\section{Davydov distribution: limits and scaling}

Electrons that drift through a gas and collide elastically have the isotropic energy distribution
\begin{equation}
f_0(u)=A\exp\left[-\int_0^u\frac{du'}{kT+H(u')}\right],\qquad
H(u)=\frac{Me^2E^2}{3m^2\nu(u)^2}.
\end{equation}
Here $u=mv^2/2$ is the electron energy, $T$ the gas temperature, $M$ the atomic mass, $m$ the electron mass, $E$ a constant uniform field and $\nu$ the momentum-transfer collision frequency. The charge of the electron is $-e$ with $e>0$. The normalization is $\int_0^\infty \sqrt{u}\,f_0\,du=1$, and averages $\langle\cdot\rangle$ carry the weight $\sqrt{u}\,f_0$.

The premises are a steady state, the two-term expansion, leading order in $m/M$, atoms with a Maxwellian distribution, and no collisions other than elastic ones with atoms.

\subsection{Where the distribution comes from}

Write $f=f_0(v)+f_1(v)\cos\theta$, with $\theta$ measured from the field direction. The two components of the Boltzmann equation are
\begin{equation}
f_1=\frac{eE}{m\nu}\frac{df_0}{dv},
\end{equation}
\begin{equation}
-\frac{eE}{3mv^2}\frac{d}{dv}\left(v^2f_1\right)
=\frac{1}{v^2}\frac{d}{dv}\left[\frac{m}{M}v^3\nu\left(f_0+\frac{kT}{mv}\frac{df_0}{dv}\right)\right].
\end{equation}
Multiply the second equation by $v^2$ and integrate from $v=0$, where the flux along the speed axis vanishes. Inserting $f_1$ gives
\begin{equation}
-\frac{e^2E^2}{3m^2\nu}\frac{df_0}{dv}
=\frac{m}{M}v\nu f_0+\frac{kT\nu}{M}\frac{df_0}{dv}.
\end{equation}
Collect the derivatives, multiply by $M/\nu$ and use $du=mv\,dv$:
\begin{equation}
\frac{d\ln f_0}{du}=-\frac{1}{kT+H(u)}.
\end{equation}
Integration gives the distribution. The denominator is a local temperature in energy units: the gas supplies $kT$ and the field supplies $H(u)$. Every limit below follows from comparing these two terms.

\subsection{Dimensional analysis}

Take first a constant cross-section $\sigma$. With gas density $N$ the mean free path is $\lambda=1/(N\sigma)$ and $\nu=v/\lambda$. The mean energy can depend on $kT$, $eE$, $\lambda$, $m$ and $M$. These five quantities and $\langle u\rangle$ contain three independent dimensions, which leaves three groups:
\begin{equation}
\frac{\langle u\rangle}{kT},\qquad \frac{eE\lambda}{kT},\qquad \frac{m}{M}.
\end{equation}
The differential equation merges the last two. With $x=u/kT$ the field term becomes $H/kT=\beta/x$, where
\begin{equation}
\beta=\frac{M}{6m}\left(\frac{eE\lambda}{kT}\right)^2 .
\end{equation}
So $\langle u\rangle/kT$ is a function of $\beta$ alone. Field and density enter through $E/N$, because $eE\lambda=e(E/N)/\sigma$. The regimes of the separate parameters are then regimes of $\beta$:

\begin{tabular}{llll}
Parameter varied & $\beta$ varies as & towards small $\beta$ & towards large $\beta$\\
\hline
$E/N$ & $(E/N)^2$ & weak field & strong field\\
$T$ & $T^{-2}$ & hot gas & cold gas\\
$\sigma$ & $\sigma^{-2}$ & large $\sigma$ & small $\sigma$\\
$M$ & $M$ & light atoms, $M\gg m$ kept & heavy atoms
\end{tabular}

The factor $M/m$ matters: $\beta=1$ is reached when the energy gained along one free path, $eE\lambda$, is $kT\sqrt{6m/M}$, which is far below $kT$ for $M\gg m$.

\subsection{Reference case: constant collision frequency}

For constant $\nu$ the term $H$ is constant and $f_0$ is Maxwellian. With $W=eE/(m\nu)$, which is also the drift speed in this case,
\begin{equation}
kT_e=kT+\frac{MW^2}{3},\qquad \langle u\rangle=\frac32kT_e .
\end{equation}
In a weak field the second term is the leading correction to $kT$. In a strong field the first term is the leading correction to $MW^2/3$. The series stops there in both regimes. The two terms are equal at $W=\sqrt{3kT/M}$, the root-mean-square thermal speed of the atoms.

\subsection{Constant cross-section: closed form}

With $H/kT=\beta/x$ the exponent is
\begin{equation}
\int_0^x\frac{x'\,dx'}{x'+\beta}=x-\beta\ln\left(1+\frac{x}{\beta}\right),
\end{equation}
and therefore
\begin{equation}
f_0=A\,e^{-x}\left(1+\frac{x}{\beta}\right)^{\beta}.
\end{equation}

\subsubsection{Small $\beta$: weak field or hot gas}

Constant factors drop out of averages, so the weight may be written $\sqrt{x}\,e^{-x}(x+\beta)^\beta$. To first order in $\beta$ the last factor is $x^\beta$. Averages are then ratios of gamma functions:
\begin{equation}
\langle x^n\rangle=\frac{\Gamma(\frac32+n+\beta)}{\Gamma(\frac32+\beta)}+o(\beta),\qquad n\ge-\tfrac12 .
\end{equation}
For $n=1$ this is $\frac32+\beta$. In dimensional form,
\begin{equation}
\langle u\rangle=\frac32kT+\frac{M(eE\lambda)^2}{6m\,kT}+\dots
\end{equation}
The correction grows as $(E/N)^2$ and falls as $1/T$.

\subsubsection{Large $\beta$: strong field or cold gas}

For $x\ll\beta$ the logarithm expands to
\begin{equation}
\ln\frac{f_0}{A}=-\frac{x^2}{2\beta}+\frac{x^3}{3\beta^2}-\dots
\end{equation}
The first term is the Druyvesteyn distribution. It sets the scale $x=\sqrt{2\beta}\,z$ with $z$ of order one, and in this variable
\begin{equation}
\ln\frac{f_0}{A}=-z^2+\frac{2\sqrt2}{3}\frac{z^3}{\sqrt\beta}+O(\beta^{-1}).
\end{equation}
Let $J_n=\Gamma(\frac34+\frac n2)/\Gamma(\frac34)$ be the average of $z^n$ with weight $\sqrt z\,e^{-z^2}$. Expanding numerator and denominator of the average to first order gives
\begin{equation}
\langle z^n\rangle=J_n+\frac{2\sqrt2}{3\sqrt\beta}\left(J_{n+3}-J_nJ_3\right)+O(\beta^{-1}).
\end{equation}
Set $g=J_1=\Gamma(\frac54)/\Gamma(\frac34)$. Then $J_3=5g/4$ and $J_4=21/16$, so that
\begin{equation}
\frac{\langle u\rangle}{kT}=g\sqrt{2\beta}+c+O(\beta^{-1/2}),\qquad c=\frac74-\frac{5g^2}{3},
\end{equation}
with $g=$ 0.740 and $c=$ 0.838. In dimensional form,
\begin{equation}
\langle u\rangle=g\sqrt{\frac{M}{3m}}\;eE\lambda+c\,kT+\dots
\end{equation}
The leading term does not contain $T$. The gas temperature adds $c\,kT$, less than the $\frac32kT$ that it adds at constant $\nu$.

\subsubsection{Three energy scales at large $\beta$}

The mean energy does not describe the tail. Three scales separate as $\beta$ grows:
\begin{itemize}
\item The bulk lies at $u\sim\sqrt{2\beta}\,kT$, where the quadratic exponent is of order one.
\item At $u_3=(3\beta^2)^{1/3}kT$ the cubic term equals one. From there on the Druyvesteyn form underestimates $f_0$ by a factor of order $e$ or more.
\item At $u_c=\beta kT$ the field term $H$ equals $kT$. Far above $u_c$ the slope $d\ln f_0/du$ tends to $-1/kT$.
\end{itemize}
The far tail thus has the slope set by the gas temperature at every finite field. For $x\gg\beta^2$ and $x\gg\beta$ its form is $A\,e^{-x}(x/\beta)^\beta$. The level at which the change of slope occurs is
\begin{equation}
\frac{f_0(u_c)}{f_0(0)}=e^{-\beta(1-\ln2)} ,
\end{equation}
which falls exponentially with $\beta$.

\subsection{Drift speed}

The drift is antiparallel to the field and has the magnitude
\begin{equation}
w=-\frac{eE}{3m}\,\frac{\int_0^\infty (v^3/\nu)(df_0/dv)\,dv}{\int_0^\infty v^2f_0\,dv}
=\frac{2eE\lambda}{3m}\left\langle\frac1v\right\rangle .
\end{equation}
The second form holds for constant $\sigma$ and follows by partial integration. Since $1/v=\sqrt{m/(2kT)}\,x^{-1/2}$, the averages above apply with $n=-\frac12$.

At small $\beta$ the derivative of $\Gamma(1+\beta)/\Gamma(\frac32+\beta)$ brings in the digamma difference $\psi(1)-\psi(\frac32)=-2(1-\ln2)$. Hence
\begin{equation}
w=\frac23\,eE\lambda\sqrt{\frac{2}{\pi m kT}}\,\left[1-2(1-\ln2)\beta+o(\beta)\right].
\end{equation}
At large $\beta$ the values $J_{-1/2}=\sqrt\pi/\Gamma(\frac34)$ and $J_{5/2}=1/\Gamma(\frac34)$ give
\begin{equation}
w=\frac{\sqrt{2\pi}}{3\,\Gamma(\frac34)}\left(\frac{3m}{M}\right)^{1/4}\sqrt{\frac{eE\lambda}{m}}\,\left[1-\frac{d}{\sqrt\beta}+O(\beta^{-1})\right],
\end{equation}
\begin{equation}
d=\frac{2\sqrt2}{3}\left(\frac{5g}{4}-\frac{1}{\sqrt\pi}\right),
\end{equation}
with $d=$ 0.340. The drift speed changes from $w\propto E/N$ to $w\propto\sqrt{E/N}$. Both corrections are negative: in the weak-field regime heating slows the growth of $w$ with field, and in the strong-field regime a finite gas temperature lowers $w$.

\subsection{Other energy dependences}

Let $\nu=\nu_T\,x^{r/2}$, where $\nu_T$ is the collision frequency at $u=kT$. The field term is $H/kT=\beta x^{-r}$ with
\begin{equation}
\beta=\frac{Me^2E^2}{3m^2\nu_T^2\,kT}.
\end{equation}
The case $r=0$ is constant $\nu$. The case $r=1$ is constant $\sigma$, and the definition then reduces to the earlier one.

For small $\beta$ and $-1\le r<1$, the distribution is $e^{-x}[1+\beta x^{1-r}/(1-r)]$ to first order. For the Maxwellian weight $\sqrt x\,e^{-x}$, the covariance of $x$ and $x^s$ is $s\langle x^s\rangle$. With $s=1-r$,
\begin{equation}
\langle x\rangle=\frac32+\beta\,\frac{\Gamma(\frac52-r)}{\Gamma(\frac32)}+o(\beta).
\end{equation}
At $r=1$ this formula also returns the correction $\beta$ found above.

For large $\beta$ and $r>-1$ the exponent tends to $-x^{1+r}/[(1+r)\beta]$, and
\begin{equation}
\langle x\rangle\simeq\left[(1+r)\beta\right]^{1/(1+r)}\,
\frac{\Gamma\left(\frac{5}{2(1+r)}\right)}{\Gamma\left(\frac{3}{2(1+r)}\right)} .
\end{equation}
So $\langle u\rangle\propto(E/N)^{2/(1+r)}$: quadratic for constant $\nu$, linear for constant $\sigma$, and steeper as $r$ approaches $-1$.

At $r=-1$ the distribution is a power law, $f_0\propto(1+\beta x)^{-1/\beta}$. It can be normalized for $\beta<2/3$, and its mean energy
\begin{equation}
\langle x\rangle=\frac{3/2}{1-5\beta/2}
\end{equation}
is finite for $\beta<2/5$. For $r<-1$ the integral in the exponent converges as $x\to\infty$, so $f_0$ tends to a non-zero constant and cannot be normalized at any $\beta>0$. Elastic collisions then cannot hold a steady state against the field.

\subsection{Where the crossovers lie}

Define a crossover as the point where the leading terms of the two regimes are equal. For constant $\sigma$ the mean energy and the drift speed give
\begin{equation}
\beta_u=\frac{9}{8g^2},\qquad \beta_w=\frac{\pi^4}{32\,\Gamma(\frac34)^4},
\end{equation}
that is, $\beta_u=$ 2.06 and $\beta_w=$ 1.35. The drift speed crosses over at the lower field. The value of a crossover thus depends on the quantity that is observed.

The mean energy $\langle u\rangle/kT$ for constant $\sigma$ is plotted against $\beta$, the only parameter on which it depends, together with the leading terms of the two regimes. These terms meet at $\beta_u=$ 2.06, while the full result passes smoothly from one regime to the other and lies above both terms.

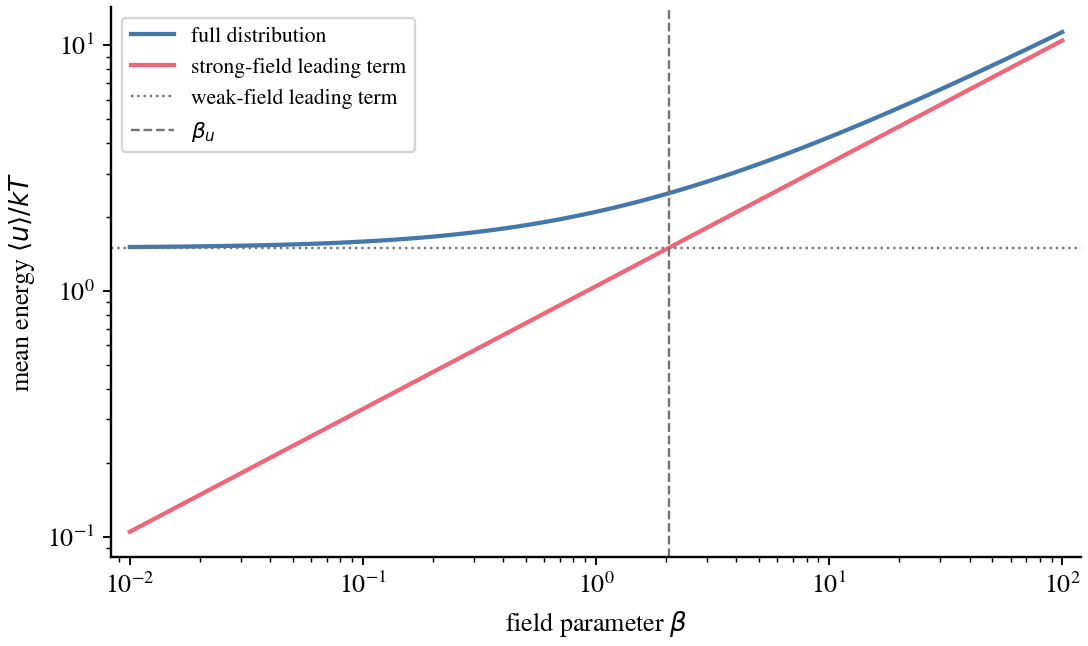

The point $\beta=1$ can be integrated in closed form, since $f_0\propto e^{-x}(1+x)$ there. The result is $\langle x\rangle=21/10$. The weak-field formula with its correction gives $5/2$, and the strong-field formula with its correction gives 1.88. The two formulas bracket the value.

\subsection{Numbers: argon process gas at 0.1 Td and 300 K}

The unit is $1\,\mathrm{Td}=10^{-21}\,\mathrm{V\,m^2}$. The gas is represented by a model: atoms of mass 39.95 amu with an assumed constant cross-section of 0.01 nm$^2$. All results below belong to this model. Two energies and the mass ratio $M/m$ determine the field parameter:
\begin{itemize}
\item thermal energy $kT=$ 25.9 meV
\item energy gained along one free path $eE\lambda=$ 10 meV
\item field parameter $\beta=$ 1820
\end{itemize}
Although $eE\lambda$ is smaller than $kT$, the mass ratio puts the model far on the strong-field side, with $\beta/\beta_u=$ 883. The full averages come from numerical integration of the closed form.

\begin{tabular}{lll}
Quantity & $\langle u\rangle$ in eV & $w$ in m/s\\
\hline
Strong-field leading term & 1.152 & 2291\\
With leading correction & 1.174 & 2273\\
Full distribution & 1.174 & 2273
\end{tabular}

The correction brings both quantities closer to the full result. The other scales of the distribution are $u_3=$ 5.55 eV and $u_c=$ 46.9 eV. At $u_c$ the distribution has fallen so far that $\ln[f_0(0)/f_0(u_c)]=$ 557.

The crossover of the mean energy can be reached by changing one parameter and keeping the others:
\begin{itemize}
\item reduce the field to $E/N=$ 0.00336 Td
\item raise the gas temperature to $T=$ 8920 K
\item raise the cross-section to $\sigma=$ 0.297 nm$^2$
\end{itemize}

\subsubsection{Effect of the collision law}

Replace the constant cross-section by a constant $\nu$ that has the same value at an assumed reference energy of 1 eV. Then $W=$ 2970 m/s and $kT_e=$ 1.24 eV, so the mean energy is 1.86 eV. It exceeds the constant-$\sigma$ value by a factor of 1.58. Matching $\nu$ at one energy does not fix the mean energy; the dependence $\nu(u)$ is needed.

\subsubsection{Check of the two-term premise}

For constant $\sigma$ the ratio of the two components is
\begin{equation}
\frac{|f_1|}{f_0}=\frac{eE\lambda}{kT+H}=\frac{eE\lambda}{kT}\,\frac{x}{x+\beta}.
\end{equation}
It rises with energy towards $eE\lambda/kT$, which is 0.387 here. At the mean energy it is 0.00944. In the strong-field bulk it equals $\sqrt{12m/M}\,z$ to leading order, without $E$ or $T$. Raising the field therefore does not increase the anisotropy at fixed $z$, while the bound in the far tail grows in proportion to $E/N$.